# Does structure set the pace of ageing?

Two samples of a model glass, cooled at 1 and 10 K/min, are stored at 300 K. The fictive temperature $T_f$ is the temperature at which a sample's present structure would be in equilibrium. The calculation assumes simple exponential relaxation with a time $\tau$ that depends on both $T$ and $T_f$. The curves follow the difference in $T_f$ between the two samples.

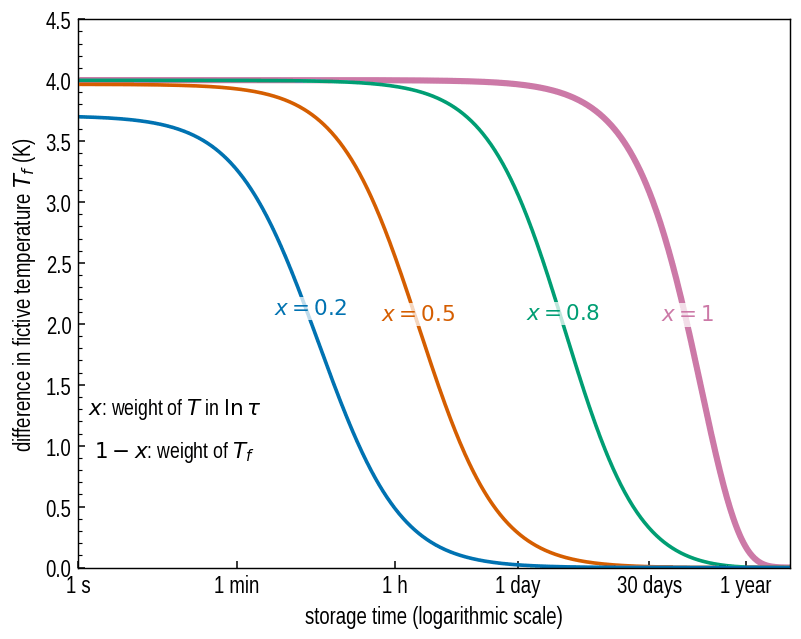

**Examiner:** A laboratory pair loses most of its difference within a day. Does structure influence $\tau$?

**Student:** Yes. At the one-day mark pink has hardly fallen, while orange is nearly down. So $x$ must be below 1.

**Examiner:** Keep $x=1$, but let $\tau$ at 300 K be shorter than assumed. What does pink do?

**Student:** It slides left, unchanged in shape. Then one reading can't decide; I need the steepness. From 3.5 to 0.5 K, orange covers about the axis length between 1 min and 1 h, a factor of 60 in time. Pink needs only about two thirds of that length, so $60^{2/3}\approx15$. Sliding won't make them match.

**Examiner:** Can you check the 15?

**Student:** At $x=1$ both samples share one constant $\tau$, so their difference decays exponentially from 4 K. The time ratio is $\ln(4/0.5)/\ln(4/3.5)\approx15.6$.

**Examiner:** Real glasses often have a spread of relaxation times.

**Student:** That would broaden pink too, so I'd change the experiment. Equilibrate one sample at 314 K and another at 318 K, bring both quickly to 316 K, and track each $T_f$. If only $T$ matters, their deviations from 316 K are mirror images, whatever the spread. If structure matters too, the sample from 318 K relaxes faster.

**Examiner:** How much faster, for $x=0.5$?

**Student:** In this model the equilibrium $\tau$ changes tenfold per 4 K. Half of that logarithmic change belongs to $T_f$, so the initial relaxation times differ by $\sqrt{10}\approx3.2$.